# Tungsten dots: surface rate constant and diffusivity from fluxes

## Data

Three hemispherical tungsten dots grow under a laser from WF₆ in excess H₂. The values below are made up for this exercise and rounded as data are. $F$ is the number of W atoms deposited per unit area and time when the radius is $a$.

| Dot | $a$ (µm) | $F$ (cm⁻² s⁻¹) |
|---|---|---|
| 1 | 10 | 2.56 × 10¹⁸ |
| 2 | 100 | 1.05 × 10¹⁸ |
| 3 | 40 | 1.71 × 10¹⁸ |

Each flux has an independent relative standard error $\varepsilon=$ 3 %. The WF₆ partial pressure is $p=$ 100 Pa, with relative standard error $\varepsilon_p=$ 2 %, common to all dots. The gas temperature is $T=$ 700 K; $T$ and the radii are taken as exact.

**Task.** Infer the surface rate constant $k_s$ and the WF₆ diffusivity $D$ from dots 1 and 2, then test the model on dot 3.

## Model

Premises:

- The gas is static, ideal and at uniform $T$, with constant $D$ and a mean free path much shorter than $a$.
- Diffusion is quasi-steady, and the density far away is $n_0=p/(k_BT)$.
- The flat substrate is inert and impermeable.
- Each WF₆ consumed leaves one W atom. The rate is $k_s n_s$, where $n_s$ is the WF₆ density at the dot and $k_s$ is the same for all dots.

The steady profile $n(r)=n_0-(n_0-n_s)a/r$ has a purely radial gradient, so its normal component vanishes at the substrate surface, as the impermeable substrate requires. Equating supply and consumption at $r=a$,

$$\frac{D(n_0-n_s)}{a}=k_sn_s\quad\Rightarrow\quad F=\frac{k_sn_0}{1+k_sa/D}.$$

Hence $y=1/F$ is linear in $a$:

$$y=\frac{1}{k_sn_0}+\frac{a}{Dn_0}.$$

## Inversion

Dots 1 and 2 fix the line:

$$k_s=\frac{a_2-a_1}{n_0(a_2y_1-a_1y_2)},\qquad D=\frac{a_2-a_1}{n_0(y_2-y_1)}.$$

The crossover radius, where $k_sa/D=1$, is

$$a^*=\frac{D}{k_s}=\frac{a_2y_1-a_1y_2}{y_2-y_1}.$$

It doesn't contain $n_0$, so the pressure error cancels.

## Errors

To first order, $\delta y_i/y_i=-\delta F_i/F_i$. With $P=a_2y_1-a_1y_2$ and $Q=y_2-y_1$, differentiation gives the relative variances

$$\left(\frac{u_k}{k_s}\right)^2=\varepsilon_p^2+\varepsilon^2\,\frac{a_2^2y_1^2+a_1^2y_2^2}{P^2},$$

$$\left(\frac{u_D}{D}\right)^2=\varepsilon_p^2+\varepsilon^2\,\frac{y_1^2+y_2^2}{Q^2},$$

$$\left(\frac{u_{a^*}}{a^*}\right)^2=2\varepsilon^2\left[\frac{(a_2-a_1)y_1y_2}{PQ}\right]^2.$$

Flux errors contribute $-\varepsilon^2(a_2y_1^2+a_1y_2^2)/(PQ)$ to the covariance of $\ln k_s$ and $\ln D$. This is negative here, so compute $u_{a^*}$ from the fluxes, not by adding $u_k/k_s$ and $u_D/D$ in quadrature.

## Answer

| Parameter | Value | Standard error |
|---|---|---|
| $k_s$ (m/s) | 2.94 | 0.13 |
| $D$ (cm²/s) | 1.55 | 0.09 |
| $a^*$ (µm) | 52.6 | 4.5 |

**Dot 3.** With $w=(a_3-a_1)/(a_2-a_1)$, the line predicts $y_3=(1-w)y_1+wy_2$, or $F_3=$ 1.73 × 10¹⁸ cm⁻² s⁻¹. The residual in $y_3$ has standard error $\varepsilon\sqrt{y_3^2+(1-w)^2y_1^2+w^2y_2^2}$, with the measured $y_3$ under the root. The residual is 0.32 standard errors, so dot 3 is consistent with the model.

**Limits.** For $a\ll a^*$, $F\to k_sn_0$; for $a\gg a^*$, $F\to Dn_0/a$. From dot 2 to dot 1 the diffusion ceiling $Dn_0/a$ rises by a factor of 10, but the flux by 2.44: shrinking the dot moves control from diffusion to the surface reaction.

The dot radius $a$ is varied in the plot of the model flux $F$, with $k_s$ and $D$ held at their inferred values, $p=$ 100 Pa and $T=$ 700 K. The two limits cross at $a^*$, and the flux bends from one to the other around this radius, staying below both. Dots 1 and 2 lie on either side of the crossover, and dot 3, which was not used in the inversion, falls close to the curve.

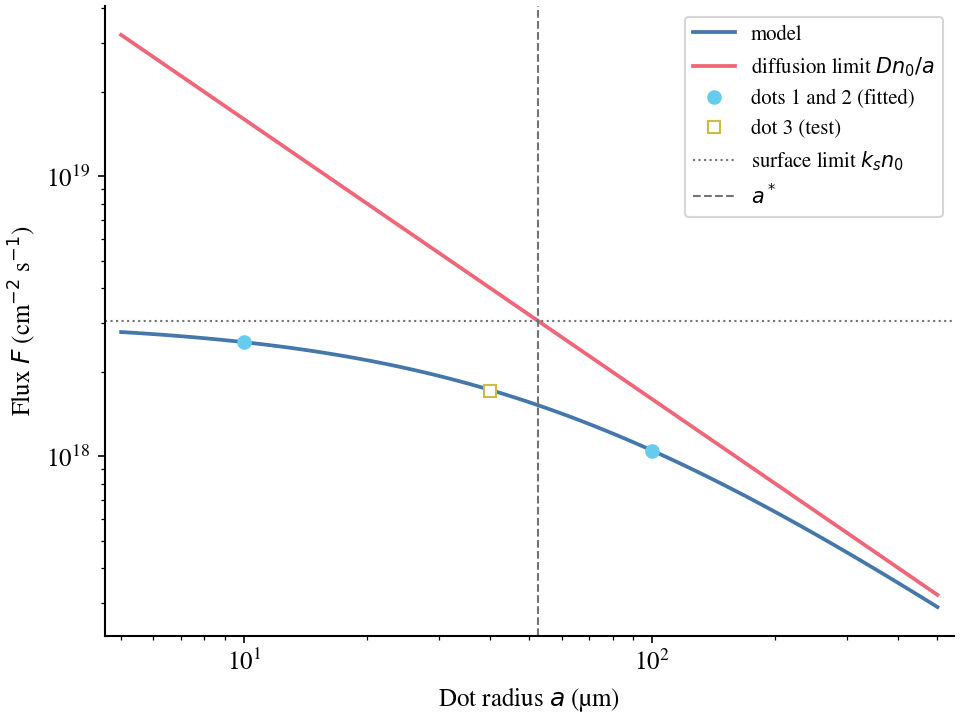

